# Intermixing bound on equivalent oxide thickness

## Statement and conventions

Two planar dielectric layers have thicknesses $t_1,t_2>0$ and relative permittivities $k_1,k_2>1$. The field is normal to the layers. With $k_r$ the reference permittivity, the equivalent oxide thickness (EOT) $E$ is defined by $C/A=\varepsilon_0k_r/E$. For the separate layers in series,

$$E_{\rm sep}=k_r\left(\frac{t_1}{k_1}+\frac{t_2}{k_2}\right).$$

SI units are used. Each polarisable unit obeys $p=\alpha E_{\rm loc}$, where $\alpha$ is its static linear polarisability, electronic plus ionic. Layer $i$ holds $N_i$ units per area. Define the length

$$s_i=\frac{N_i\alpha_i}{3\varepsilon_0},\qquad y_i=\frac{s_i}{t_i}.$$

Mixing gives one uniform film. Area, volume and total polarisability are conserved, so

$$T=t_1+t_2,\qquad s=s_1+s_2,\qquad \bar y=\frac sT .$$

**Result.** If the layers and the mixture obey the Clausius-Mossotti relation, then $E_{\rm mix}\le E_{\rm sep}$, with equality if and only if $k_1=k_2$.

## Derivation 1: algebra of the Clausius-Mossotti relation

**Step 1.** The relation and its inverse are

$$\frac{k-1}{k+2}=y,\qquad \frac1k=\frac{1-y}{1+2y}.$$

Since $k_i>1$, each $y_i$ lies between 0 and 1. So does their thickness-weighted mean $\bar y$, and the mixed permittivity $k_m$ is finite and greater than 1.

**Step 2.** Put $u=1+2y$. Then

$$\frac1k=-\frac12+\frac{3}{2u}.$$

Because $y$ averages by volume, so does $u$: $T\bar u=t_1u_1+t_2u_2$.

**Step 3.** The constants $-\tfrac12$ cancel in the difference:

$$\frac{t_1}{k_1}+\frac{t_2}{k_2}-\frac{T}{k_m}
=\frac32\left[\frac{t_1}{u_1}+\frac{t_2}{u_2}-\frac{T^2}{t_1u_1+t_2u_2}\right].$$

Over a common denominator, the squares $t_1^2$ and $t_2^2$ cancel. The cross terms leave

$$\frac32\,\frac{t_1t_2(u_1-u_2)^2}{u_1u_2(t_1u_1+t_2u_2)}.$$

**Step 4.** Return to permittivities with $u_i=3k_i/(k_i+2)$, which gives

$$u_1-u_2=\frac{6(k_1-k_2)}{(k_1+2)(k_2+2)}.$$

Hence

$$\boxed{E_{\rm sep}-E_{\rm mix}=\frac{2k_r\,t_1t_2\,(k_1-k_2)^2}{k_1k_2\left[t_1k_1(k_2+2)+t_2k_2(k_1+2)\right]}}$$

Every factor except $(k_1-k_2)^2$ is positive. The difference is therefore non-negative and vanishes if and only if $k_1=k_2$. $\square$

## Derivation 2: minimum energy at fixed charge

This route starts from the local field and compares energies. It does not use the formula for $k(y)$.

**Step 1: local field.** Fix the free charge per area, and with it the displacement $D$. In a uniform layer with polarisation $P$, the macroscopic field is $(D-P)/\varepsilon_0$. Adding the Lorentz term $P/(3\varepsilon_0)$ gives

$$E_{\rm loc}=\frac{1}{\varepsilon_0}\left(D-\frac23P\right).$$

**Step 2: energy function.** Let $\mu_i=t_iP_i/D$, the dipole moment per area divided by $D$. In units of $D^2/\varepsilon_0$ per area, take for the separate layers

$$w_{\rm sep}(\mu_1,\mu_2)=\sum_{i=1}^{2}\left[\frac{t_i}{2}-\mu_i+\frac{\mu_i^2}{3t_i}+\frac{\mu_i^2}{6s_i}\right].$$

Setting $\partial w_{\rm sep}/\partial\mu_i=0$ gives

$$\mu_i=3s_i\left(1-\frac{2\mu_i}{3t_i}\right),$$

which is $p=\alpha E_{\rm loc}$ summed over the units of layer $i$. In the mixture all units share one polarisation, $D(\mu_1+\mu_2)/T$, so

$$w_{\rm mix}(\mu_1,\mu_2)=\frac T2-(\mu_1+\mu_2)+\frac{(\mu_1+\mu_2)^2}{3T}+\sum_{i=1}^{2}\frac{\mu_i^2}{6s_i}.$$

Its stationarity conditions are again $p=\alpha E_{\rm loc}$. The quadratic parts of both functions are positive definite, so each stationary point is the unique minimum.

**Step 3: energy gives EOT.** At the minimum of a quadratic function, the quadratic part equals minus half the linear part. Both functions thus have the minimum value $w^*=\tfrac12(T-\mu_1-\mu_2)$. The voltage is the integral of the macroscopic field:

$$V=\frac{D}{\varepsilon_0}(T-\mu_1-\mu_2).$$

Since $C/A=D/V$,

$$E=k_r\frac{\varepsilon_0V}{D}=2k_rw^* .$$

The ordering of the minimum energies is the ordering of the EOTs.

**Step 4: mix with frozen dipoles.** Take the moments $\mu_i$ that minimise $w_{\rm sep}$ and keep them unchanged while the layers mix. The linear terms and the terms in $1/s_i$ do not change. The remaining term falls by

$$w_{\rm sep}-w_{\rm mix}=\frac{\mu_1^2}{3t_1}+\frac{\mu_2^2}{3t_2}-\frac{(\mu_1+\mu_2)^2}{3T}
=\frac{t_1t_2}{3T}\left(\frac{P_1-P_2}{D}\right)^2\ge0 .$$

**Step 5: release the dipoles.** Minimising $w_{\rm mix}$ cannot raise its value. Therefore $w^*_{\rm mix}\le w^*_{\rm sep}$, and $E_{\rm mix}\le E_{\rm sep}$.

**Equality.** The macroscopic field in layer $i$ is $D/(\varepsilon_0k_i)$, so $P_i=D(1-1/k_i)$. If $k_1\ne k_2$, then $P_1\ne P_2$ and Step 4 is a strict decrease. If $k_1=k_2$, then $P_1=P_2$ and Step 4 changes nothing. Every unit also keeps its local field, so the frozen moments already minimise $w_{\rm mix}$, and equality holds. $\square$

## What an increase implies

For a uniform Clausius-Mossotti film with $0<s<T$,

$$\frac{E}{k_r}=f(T,s)=\frac{T(T-s)}{T+2s}.$$

Its derivatives are

$$\frac{\partial f}{\partial T}=\frac{T^2+2sT+2s(T-s)}{(T+2s)^2}>0,\qquad
\frac{\partial f}{\partial s}=-\frac{3T^2}{(T+2s)^2}<0 .$$

Suppose the final film has $T'\le T$ and $s'\ge s$, with $s'<T'$. Reduce $T$ to $T'$ first, then raise $s$ to $s'$. Neither step raises $E$, so the final EOT is at most $E_{\rm mix}\le E_{\rm sep}$.

Hence, if the final film is uniform and obeys Clausius-Mossotti, $E>E_{\rm sep}$ implies **expansion** ($T'>T$), **lost polarisability** ($s'<s$), or both. Contraction alone lowers $E$. Added oxygen that leaves $s'\ge s$ can produce the increase only through expansion.

## Worked model

Take a model stack of the Y$_2$O$_3$/SiO$_2$ kind: $t_1=$ 1 nm of high-permittivity oxide and $t_2=$ 0.8 nm of interlayer. The assumed permittivities are $k_1=$ 15 and $k_2=k_r=$ 3.9. The results belong to this model.

| Quantity | Value |
|---|---|
| $\bar y$ | 0.676 |
| $k_m$ | 7.26 |
| $E_{\rm sep}$ | 1.06 nm |
| $E_{\rm mix}$ | 0.967 nm |
| $E_{\rm sep}-E_{\rm mix}$ | 0.0929 nm |
| part from frozen dipoles (Derivation 2, Step 4) | 0.0416 nm |

The rest of the reduction comes from releasing the dipoles.

The EOT reduction $E_{\rm sep}-E_{\rm mix}$ is plotted against $k_1$, together with its frozen-dipole part, for fixed $t_1=$ 1 nm, $t_2=$ 0.8 nm and $k_2=k_r=$ 3.9. Both curves touch zero only at $k_1=k_2$ and rise on either side of it. Away from that point the frozen-dipole part lies below the full reduction, as a lower bound must.

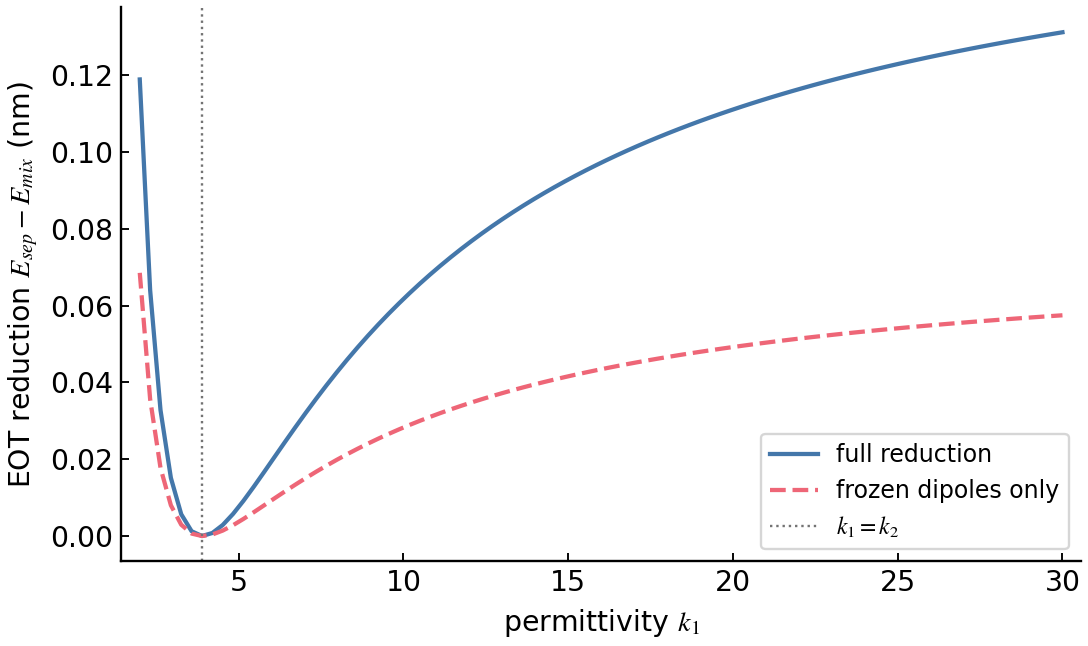

Now let an invented reading after annealing be $E=$ 1.2 nm, which exceeds $E_{\rm sep}$. Put $e=E/k_r$. Two limiting explanations follow from $f(T',s')=e$.

- **Expansion at conserved $s$.** The equation is $T'^2-(s+e)T'-2se=0$, with positive root
$$T'=\frac{s+e+\sqrt{(s+e)^2+8se}}{2}.$$
The film has thickened by 0.115 nm.

- **Lost polarisability at conserved $T$.** Solving for $s'$ gives
$$\frac{s'}{T}=\frac{T-e}{T+2e}.$$
The film has lost 8.60% of its polarisability.

The EOT reading alone does not separate the two, since each reproduces it.

## What each route assumes

**Both routes**

- Planar geometry, normal field, fixed area and linear static response.
- Uniform layers before mixing and a uniform film after it.
- Conserved total thickness and polarisability.
- The Lorentz local field: Derivation 1 takes it through the Clausius-Mossotti relation, Derivation 2 directly.

**Derivation 1**

- It needs $y$ to average by volume. Polarisability may pass between the constituents if the sum $s$ is conserved.
- It uses the specific form of $k(y)$ and in return gives the size of the reduction.

**Derivation 2**

- It needs an energy quadratic in the dipole moments, with positive $s_i$. Its frozen step carries each $s_i$ over unchanged.
- It tolerates a different local field. Let $E_{\rm loc}=E_{\rm mac}+\gamma P/\varepsilon_0$, where $E_{\rm mac}$ is the macroscopic field and $\gamma<1$ is the same in both layers and the mixture. The coefficient $\tfrac13$ of $\mu^2/t$ becomes $(1-\gamma)/2$, which is still positive, and Steps 3 to 5 carry over. The inequality therefore does not depend on the Lorentz value $\gamma=\tfrac13$.
- Without the final minimisation it gives a lower bound on the reduction, not its full size.